# Neutral rolling of a molten joint, and the weight it leaves out

**The result.** A drop of solder joins two flat circular pads, the lower of radius $a$ and the upper of radius $b$. Both rims lie on one sphere of radius $R$, and the free solder surface is the part of that sphere between them. If the upper pad moves over this sphere, neither the solder volume nor the free area changes as long as the two caps cut off by the pads do not overlap. With surface energy alone, the motion meets no restoring force or torque.

**Premises and conventions.** The solder is incompressible, has constant surface tension $\gamma$, covers both pads and is pinned at their rims. The lower pad is fixed and horizontal, and $z$ points upward from it. The upper pad belongs to a rigid component that touches nothing else but a gas of uniform pressure. Both pads cut off caps smaller than a hemisphere, and the sphere's centre lies inside the solder, at the distances

$$H_1=\sqrt{R^2-a^2},\qquad H_2=\sqrt{R^2-b^2}$$

from the lower and upper pad. The tilt $\varphi$ is the angle between the upper pad's normal and the vertical, and $x$ is the horizontal shift of that pad's centre in the direction of tilt.

The assumption examined here is that **neither the component nor the solder has weight**.

## Comment 1, on "neither volume nor area changes"

The solder is a full ball minus two caps. Rolling moves one cap without changing its size, so

$$V=\pi\left[R^2(H_1+H_2)-\tfrac13(H_1^3+H_2^3)\right],\qquad A=2\pi R\,(H_1+H_2)$$

hold at every tilt. The caps have half-angles $\alpha=\arcsin(a/R)$ and $\beta=\arcsin(b/R)$, and they stay apart while $\varphi<\pi-\alpha-\beta$.

The upper pad's centre moves to

$$x=H_2\sin\varphi,\qquad z=H_1+H_2\cos\varphi .$$

For small tilt, the neutral combination is therefore $x=H_2\varphi$. There is one such combination in each vertical plane, hence two independent rolling directions. Spinning the upper pad about its own normal is a further neutral motion, because the pad is circular.

## Comment 2, on "the other motions are stiff"

A correction to a zero stiffness needs a scale for comparison. To find one, close the free surface with the two spherical caps and let each cap move rigidly with its pad. The closed surface has area $A$ plus a constant and encloses $V$ plus a constant.

Write its distance from the original centre as $R+u$. With $\nabla_1$ the gradient on the unit sphere and $d\Omega$ the solid angle, the area and enclosed volume are, to second order in $u$,

$$A_c=\int\left[(R+u)^2+\tfrac12|\nabla_1u|^2\right]d\Omega,\qquad V_c=\tfrac13\int(R+u)^3\,d\Omega .$$

In $A_c-2V_c/R$ the linear terms cancel. Since $V_c$ is fixed, the energy change is

$$\Delta E=\frac{\gamma}{2}\int\left(|\nabla_1u|^2-2u^2\right)d\Omega .$$

A spherical harmonic of degree $l$ enters with the factor $l(l+1)-2$. Degree 0 is excluded at first order by the fixed volume, degree 1 gives zero, and higher degrees give positive energy. A pure degree-1 displacement translates the whole sphere, which the fixed lower cap forbids. Every admissible nonzero $u$ therefore costs energy. The neutral motions that remain have $u=0$: they slide the upper cap along the sphere or spin it.

## Comment 3, on the stiffness against a shift without tilt

Any small shift and tilt in one vertical plane is a roll by $\varphi$ followed by a translation $X=x-H_2\varphi$. The roll gives $u=0$. The translation gives $u=X\sin\theta\cos\psi$ on the upper cap, where $\theta$ is measured from the upward axis through the sphere's centre and $\psi$ is the azimuth from the shift direction.

On the free surface put $u=X\,g(\theta)\sin\theta\cos\psi$, with $g(\beta)=1$ and $g(\pi-\alpha)=0$. Minimising $\Delta E$ gives $\nabla_1^2u+2u=0$, which reduces to

$$\frac{d}{d\theta}\left(\sin^3\theta\,\frac{dg}{d\theta}\right)=0 ,\qquad \frac{dg}{d\theta}=-\frac{1}{J\sin^3\theta},\qquad J=\int_\beta^{\pi-\alpha}\frac{d\theta}{\sin^3\theta}.$$

Integration by parts leaves terms at the upper rim. The free surface contributes $1/J-\sin^2\beta\cos\beta$, and the cap contributes $\sin^2\beta\cos\beta$. With the factor $\pi$ from the azimuth,

$$\Delta E=\tfrac12K\,(x-H_2\varphi)^2,\qquad K=\frac{\pi\gamma}{J},$$

$$J=\frac12\left[\frac{\cos\alpha}{\sin^2\alpha}+\frac{\cos\beta}{\sin^2\beta}+\ln\cot\frac{\alpha}{2}+\ln\cot\frac{\beta}{2}\right].$$

The joint resists a shift at fixed tilt with stiffness $K$, and a tilt at fixed pad centre with stiffness $KH_2^2$. It does not resist the combination $x=H_2\varphi$.

## Comment 4, on where weightlessness enters

It enters twice. First, the energy was taken as $\gamma A$ plus a constant, so constant area meant constant energy. Second, the free surface was taken as spherical, which requires the same pressure difference everywhere along it and no load from the component.

The second use does not affect the first correction. Let $y$ stand for a displacement away from the neutral family, with capillary stiffness $\kappa>0$, and let $g_0$ be the gravitational acceleration. Near the family,

$$E=\tfrac12\kappa y^2+g_0\left(w_0+w_1y+\tfrac12w_2y^2\right),$$

where $w_0$, $w_1$ and $w_2$ depend on $\varphi$. Minimising over $y$, with $\kappa+g_0w_2>0$, gives

$$E_{\min}=g_0w_0-\frac{g_0^2w_1^2}{2(\kappa+g_0w_2)} .$$

The change of shape enters at order $g_0^2$. To first order in $g_0$, it suffices to evaluate the weight energy on the undistorted sphere.

## Comment 5, on the component's weight

Let the component have mass $m$, with its centre of mass on the pad's normal at a distance $s$ above the pad. During rolling this point moves on a circle about the sphere's centre. Its potential energy is

$$U_m=mg_0\left[H_1+(H_2+s)\cos\varphi\right].$$

The component is an inverted pendulum of length $H_2+s$. Its weight drives the tilt onward.

## Comment 6, on the solder's weight

The volume is constant, but the centre of mass of the solder is not. Take first moments about the sphere's centre. The full ball contributes zero, and the upper cap has the moment

$$\int_{H_2}^{R}\zeta\,\pi(R^2-\zeta^2)\,d\zeta=\frac{\pi}{4}(R^2-H_2^2)^2=\frac{\pi b^4}{4}$$

along its own axis, where $\zeta$ is the distance from the centre along that axis. Its vertical part is $\pi b^4\cos\varphi/4$. This cap is missing from the solder, so its moment is subtracted. The lower cap is also missing, but it lies below the centre, so its removal adds $\pi a^4/4$. For solder of density $\rho$,

$$U_s=\rho g_0\left[H_1V+\frac{\pi a^4}{4}-\frac{\pi b^4}{4}\cos\varphi\right].$$

This energy rises with tilt. Rolling moves the missing cap away from the top and lifts the solder's centre of mass, so the solder's weight restores the upright position.

## Comment 7, on the first correction

The sum of the two energies is

$$U(\varphi)=\text{const}+B\cos\varphi,\qquad B=g_0\left[m(H_2+s)-\frac{\pi\rho b^4}{4}\right].$$

The torque along the roll is $-dU/d\varphi=B\sin\varphi$, counted positive when it increases the tilt. The stiffness of the formerly neutral motion at the upright position is

$$k=\left.\frac{d^2U}{d\varphi^2}\right|_{\varphi=0}=-B .$$

To first order in $g_0$, the upright position is stable against rolling for $m<m^*$ and unstable for $m>m^*$, with

$$m^*=\frac{\pi\rho b^4}{4(H_2+s)} .$$

Neither $\gamma$ nor $g_0$ appears in $m^*$. Surface tension sets the stiffness of the other motions, while the sign of $k$ follows from a balance of two weights.

## Comment 8, on the size in a Sn-Pb joint with unequal pads

Take a model Sn-Pb joint with lower pad radius $a=$ 0.3 mm, upper pad radius $b=$ 0.2 mm and sphere radius $R=$ 0.4 mm. The component has mass $m=$ 3 × 10⁻⁷ kg and $s=$ 0.15 mm, and $g_0=$ 9.81 m/s². The melt is described by an assumed density of 8000 kg/m³ and an assumed surface tension of 0.45 N/m. The results below belong to this model.

| Quantity | Value |
|---|---|
| Solder volume $V$ | 0.244 mm³ |
| Tilt at which the caps meet | 101° |
| Shift stiffness $K$ at fixed tilt | 0.419 N/m |
| Tilt stiffness $KH_2^2$ at fixed pad centre | 5.02 × 10⁻⁸ J |
| Component term $mg_0(H_2+s)$ | 1.46 × 10⁻⁹ J |
| Solder term $\pi\rho g_0b^4/4$ | 9.86 × 10⁻¹¹ J |
| Rolling stiffness $k=-B$ | −1.36 × 10⁻⁹ J |
| Threshold mass $m^*$ | 2.03 × 10⁻⁸ kg |

Angles in the stiffnesses are in radians, so a tilt stiffness has the unit of energy. The correction has the magnitude of 2.71 % of the capillary tilt stiffness $KH_2^2$. Compared with the zero it replaces, it changes the character of the motion: the component is heavier than $m^*$, so its upright position is unstable to first order in $g_0$.

The balance of the two weights in Comment 7 gives the threshold mass $m^*$, plotted here against the upper pad radius $b$ with $R=$ 0.4 mm, $s=$ 0.15 mm and $\rho=$ 8000 kg/m³ held fixed. To first order in $g_0$, the upright position is stable against rolling below the curve and unstable above it. The model joint lies in the unstable region, but the curve rises steeply with $b$ and crosses the line of the component's mass, so a sufficiently large upper pad would make the same component stable against rolling.

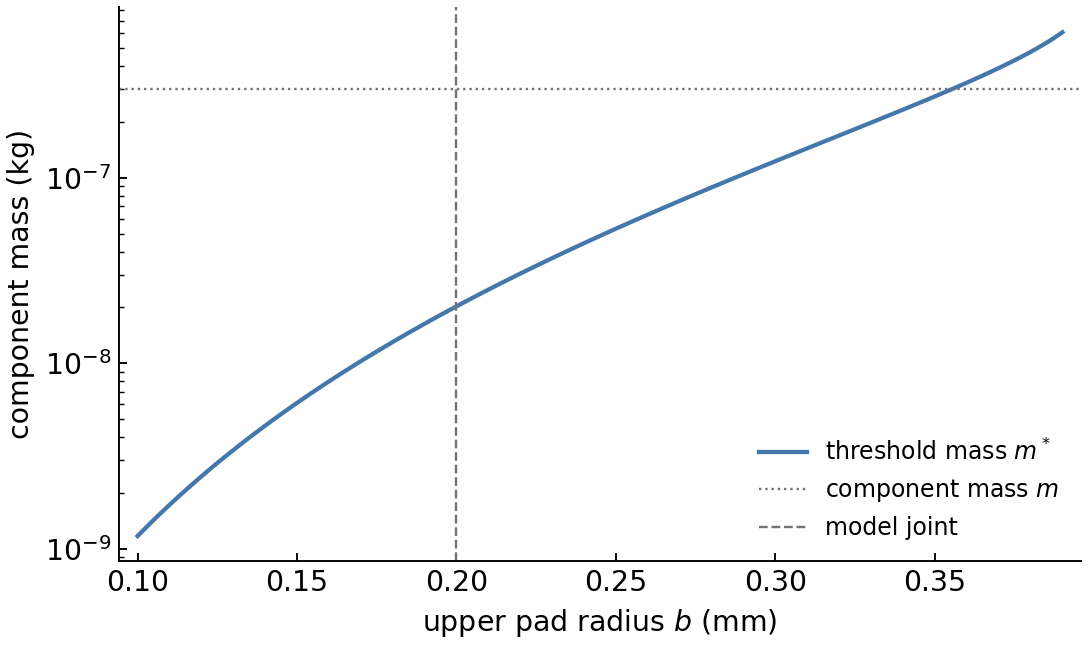

## Comment 9, on which pad is the larger

Exchange the two pad sizes and keep $R$ and the component. The volume $V$ and the shift stiffness $K$ stay the same, because both formulas are symmetric in the pads. The correction is not symmetric: $b$ becomes $a$ and $H_2$ becomes $H_1$, so

$$B'=g_0\left[m(H_1+s)-\frac{\pi\rho a^4}{4}\right].$$

In the model joint this gives $B'=$ 7.21 × 10⁻¹⁰ J, against $B=$ 1.36 × 10⁻⁹ J before the exchange. The larger upper pad shortens the pendulum and strengthens the solder's restoring term. Both changes reduce the toppling torque at a given tilt, but $B'$ is still positive, so the upright position remains unstable at this order.